\section{Normally-off width limit of a lateral diamond JFET}

\subsection{Result and conventions}

A p-type channel with uniform net acceptor density $N_A$ lies between two strongly doped n-type side gates. The coordinate $x$ runs from gate to gate, the junctions sit at $x=\pm w/2$, and $w$ is the metallurgical channel width. Gates, source and drain are at the same bias. The device is called normally off if the channel then has no neutral core, so that it is depleted over its whole width. With $q>0$ the elementary charge and $\varepsilon$ the permittivity of the semiconductor, the condition is
\begin{equation}
w<w_c,\qquad w_c=2d,\qquad d=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}} .
\label{eq:limit}
\end{equation}

The built-in voltage $V_{bi}$ is fixed by the Fermi levels of the separate, neutral regions. When gate and channel material are both neutral and at the same electrostatic potential, the Fermi level of the gate lies higher by $qV_{bi}$. In equilibrium the Fermi levels coincide, so the electrostatic potential of a neutral gate exceeds that of a neutral channel by $V_{bi}$. The first derivation uses the potential difference, the second the energy difference.

The numbers below belong to a model of a boron-doped channel with phosphorus-doped gates. The net acceptor density is $N_A=10^{16}\,\mathrm{cm^{-3}}$. The relative permittivity is assumed to be 5.7, and the built-in voltage is assumed to be 4.5~V. Equation~\eqref{eq:limit} then gives a depletion width $d=532$~nm on each side and a limit $w_c=1065$~nm. Both widths are results of the model, since they rest on the two assumed parameters.

\subsection{First derivation: the potential across the channel}

Let $\phi(x)$ be the electrostatic potential, with its zero at the value that a neutral channel of the same doping has in equilibrium with the source. This reference remains defined when the channel itself has no neutral part. The gates are doped so strongly that the potential drop inside them is set to zero. The boundary values are therefore
\begin{equation}
\phi(-w/2)=\phi(w/2)=V_{bi}.
\label{eq:boundary}
\end{equation}

The depletion approximation supplies the charge. It demands $\phi\ge 0$ throughout the channel. Where $\phi>0$ there are no holes and the charge density is $-qN_A$; where $\phi=0$ over an interval, the material is neutral. Poisson's equation, $\phi''=-\rho/\varepsilon$, becomes
\begin{equation}
\phi''=\begin{cases} qN_A/\varepsilon, & \phi>0,\\ 0, & \text{in a neutral core,}\end{cases}
\label{eq:poisson}
\end{equation}
with $\phi$ and $\phi'$ continuous inside the channel.

\paragraph{A channel with a core.}
Since $\phi''\ge 0$, the function $\phi$ is convex. The points at which a non-negative convex function vanishes form an interval, if there are any. Call this interval $[x_1,x_2]$, where $x_1=x_2$ is allowed. At $x_2$ the potential has its minimum value zero, so $\phi'(x_2)=0$ as well. Two integrations of Eq.~\eqref{eq:poisson} from $x_2$ towards the right-hand gate give
\begin{equation}
\phi(x)=\frac{qN_A}{2\varepsilon}(x-x_2)^2,\qquad x_2\le x\le \frac{w}{2}.
\label{eq:parabola}
\end{equation}
The boundary value $V_{bi}$ at $x=w/2$ requires
\begin{equation}
\frac{w}{2}-x_2=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}}=d .
\end{equation}
The same integration from $x_1$ to the left-hand gate gives $x_1+w/2=d$. Adding the two relations yields the core width
\begin{equation}
x_2-x_1=w-2d .
\label{eq:core}
\end{equation}
A width cannot be negative. A solution in which $\phi$ reaches zero therefore exists if and only if $w\ge 2d$. At $w=2d$ the core has shrunk to a single plane.

\paragraph{A channel without a core.}
If $\phi>0$ everywhere, the first line of Eq.~\eqref{eq:poisson} holds across the whole channel. Together with Eq.~\eqref{eq:boundary} it gives
\begin{equation}
\phi(x)=V_{bi}-\frac{qN_A}{2\varepsilon}\left(\frac{w^2}{4}-x^2\right).
\label{eq:full}
\end{equation}
The minimum lies in the midplane and has the value
\begin{equation}
\phi(0)=V_{bi}-\frac{qN_Aw^2}{8\varepsilon}
=V_{bi}\left(1-\frac{w^2}{w_c^2}\right).
\label{eq:mid}
\end{equation}
The solution is consistent with its premise if and only if $\phi(0)>0$, which is $w<w_c$. The two cases exclude each other and together cover every width, so Eq.~\eqref{eq:limit} follows.

\paragraph{Two widths of the model.}
For a width of 800~nm, which is below the limit, Eq.~\eqref{eq:mid} gives a midplane potential of 1.96~V. A hole in the midplane thus has an electrostatic energy higher by $q\phi(0)$ than in a neutral channel. For a width of 1200~nm, which is above the limit, Eq.~\eqref{eq:core} leaves a neutral core 135~nm wide, and the device is not normally off.

The potential touches zero only in the midplane at $w=w_c$, stays above zero in the narrower channel and is flat at zero across the core of the wider one. The curves show $\phi$ against the scaled position $x/w$ for these two widths and for the limit, all with $N_A=10^{16}\,\mathrm{cm^{-3}}$, $V_{bi}=4.5$~V and a relative permittivity of 5.7.

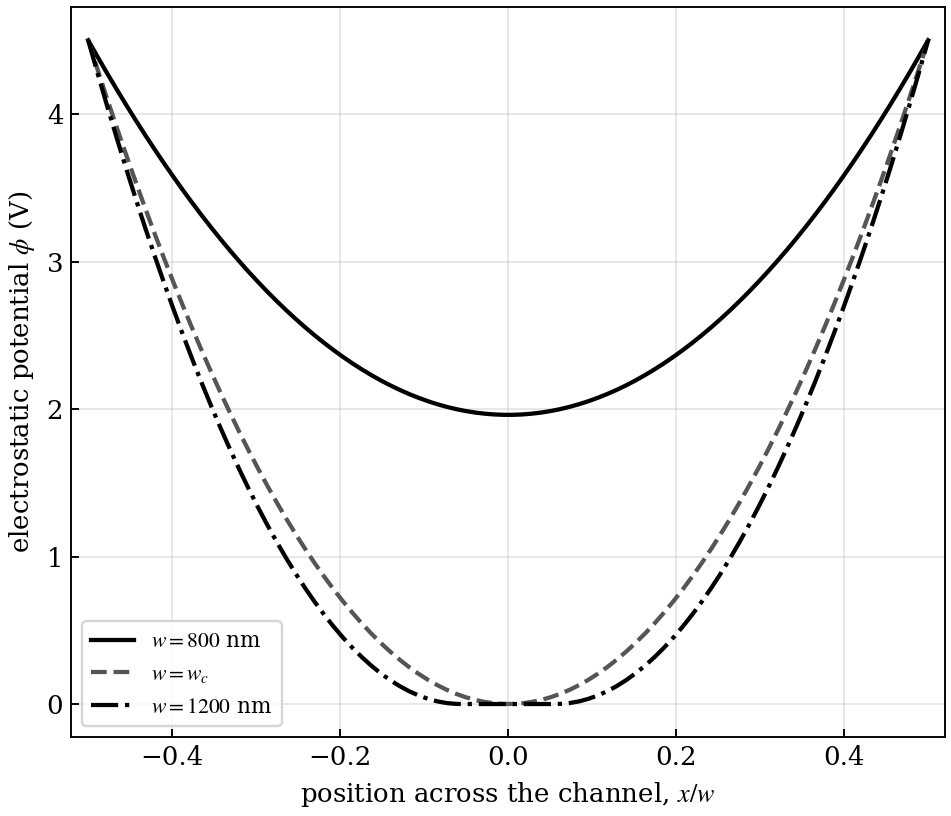

\subsection{Second derivation: minimum of the free energy}

This route does not solve for the potential. It starts from a state in which gates and channel are neutral everywhere and asks how many electrons pass from the gates to the channel. The connection between gates and source allows this exchange. All energies are per unit area of junction.

\paragraph{Energy of one side.}
An electron that leaves a gate and fills a hole in the channel lowers the free energy by $qV_{bi}$, apart from the energy of the electric field that the transfer creates. The filled hole may have been free or bound to an acceptor; in both cases one uncompensated negative charge remains in the channel. Let all holes be filled in a layer of thickness $s$ next to one gate. The layer then carries the charge $-qN_As$, and the gate carries $+qN_As$ in a sheet at the junction.

The field vanishes at the inner edge of the layer. By Gauss's law its magnitude at a distance $y$ from that edge is $qN_Ay/\varepsilon$. The field energy is
\begin{equation}
\int_0^s\frac{\varepsilon}{2}\left(\frac{qN_Ay}{\varepsilon}\right)^2dy
=\frac{q^2N_A^2s^3}{6\varepsilon}.
\label{eq:fieldenergy}
\end{equation}
The transfer of $N_As$ electrons contributes $-qN_AV_{bi}s$. The change of free energy on one side is therefore
\begin{equation}
g(s)=\frac{q^2N_A^2s^3}{6\varepsilon}-qN_AV_{bi}s ,
\label{eq:g}
\end{equation}
with the derivative
\begin{equation}
g'(s)=qN_A\left(\frac{qN_As^2}{2\varepsilon}-V_{bi}\right).
\label{eq:gprime}
\end{equation}
This derivative is negative for $0\le s<d$, zero at $s=d$ and positive for $s>d$. The function $g$ thus has a single minimum on $s\ge 0$, at $s=d$.

\paragraph{Both sides together.}
Let the depleted layers have thicknesses $s_1$ and $s_2$. They must fit into the channel, so the task is to minimise
\begin{equation}
G(s_1,s_2)=g(s_1)+g(s_2),\qquad s_1,s_2\ge 0,\qquad s_1+s_2\le w .
\label{eq:G}
\end{equation}

If $w\ge 2d$, the choice $s_1=s_2=d$ is allowed. It minimises each term separately and hence the sum. The core that remains has the width $w-2d$.

If $w<2d$, suppose that a core remains, so that $s_1+s_2<w$. Then at least one of the two thicknesses is smaller than $d$. By Eq.~\eqref{eq:gprime} a small increase of that thickness lowers $G$, and the constraint permits the increase. A state with a core is therefore not the minimum, and the minimum has $s_1+s_2=w$. To find the plane in which the layers meet, set $s_1=w/2+t$ and $s_2=w/2-t$ with $|t|\le w/2$. The cubic terms of Eq.~\eqref{eq:g} give
\begin{equation}
G=2g\!\left(\frac{w}{2}\right)+\frac{q^2N_A^2w\,t^2}{2\varepsilon}.
\label{eq:sym}
\end{equation}
The minimum lies at $t=0$: the layers meet in the midplane and the channel is fully depleted. The condition for this outcome is again $w<2d$, which is Eq.~\eqref{eq:limit}.

\paragraph{A check between the routes.}
In the fully depleted state, the free energy needed to restore one hole next to the midplane is $-g'(w/2)/N_A$. Equation~\eqref{eq:gprime} turns this into
\begin{equation}
-\frac{g'(w/2)}{N_A}=q\left(V_{bi}-\frac{qN_Aw^2}{8\varepsilon}\right)=q\phi(0),
\end{equation}
with $\phi(0)$ from Eq.~\eqref{eq:mid}. The two derivations agree on the limit and also on the energy by which a narrower channel is held empty.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes treat a one-dimensional section between two parallel, abrupt junctions. The permittivity and the net acceptor density are uniform, and there is no charge at the interfaces. Both gates have the same built-in voltage and are held at the source bias, with no voltage between source and drain. The gates take up no part of the built-in voltage.

\paragraph{Premises of the first route.}
The potential route needs a local rule that links charge to potential: full acceptor charge where $\phi>0$, and neutrality in a core at $\phi=0$. This rule replaces the gradual change of hole density with potential by a step. The route also uses the boundary values of Eq.~\eqref{eq:boundary}. It does not presuppose that the core is centred, since that follows from the two integrations.

\paragraph{Premises of the second route.}
The energy route needs thermal equilibrium between gates and channel, because it identifies the state by a minimum of the free energy. It assigns the same gain $qV_{bi}$ to every transferred electron, however many holes have already been filled. It compares states made of two completely depleted layers and, where they leave room, a neutral core. Within this set it does not presuppose symmetry, which follows from the minimisation.

\paragraph{Relaxing the one-sided premise.}
Let the gates have a finite, uniform net donor density $N_D$, with $V_{bi}$ held fixed. Charge balance requires a depleted layer of thickness $N_As/N_D$ in the gate. In the first route the voltage across one junction becomes
\begin{equation}
\frac{qN_As^2}{2\varepsilon}\left(1+\frac{N_A}{N_D}\right).
\end{equation}
In the second route the field energy of Eq.~\eqref{eq:fieldenergy} acquires the same factor $1+N_A/N_D$. Both routes then lead to
\begin{equation}
w_c=2\sqrt{\frac{2\varepsilon V_{bi}}{qN_A\,(1+N_A/N_D)}} .
\label{eq:finite}
\end{equation}
For an assumed gate density $N_D=10^{19}\,\mathrm{cm^{-3}}$, the limit of the model falls by 0.050\,\%. Equation~\eqref{eq:limit} is recovered as $N_A/N_D\to 0$.

\paragraph{Use as a doping limit.}
Solved for the doping at fixed $w$ and $V_{bi}$, Eq.~\eqref{eq:limit} reads
\begin{equation}
N_A<\frac{8\varepsilon V_{bi}}{qw^2}.
\end{equation}
For the width of 800~nm the model channel is normally off up to $N_A=1.77 \times 10^{16}\,\mathrm{cm^{-3}}$. At fixed built-in voltage, halving the width raises the permitted acceptor density by a factor of four.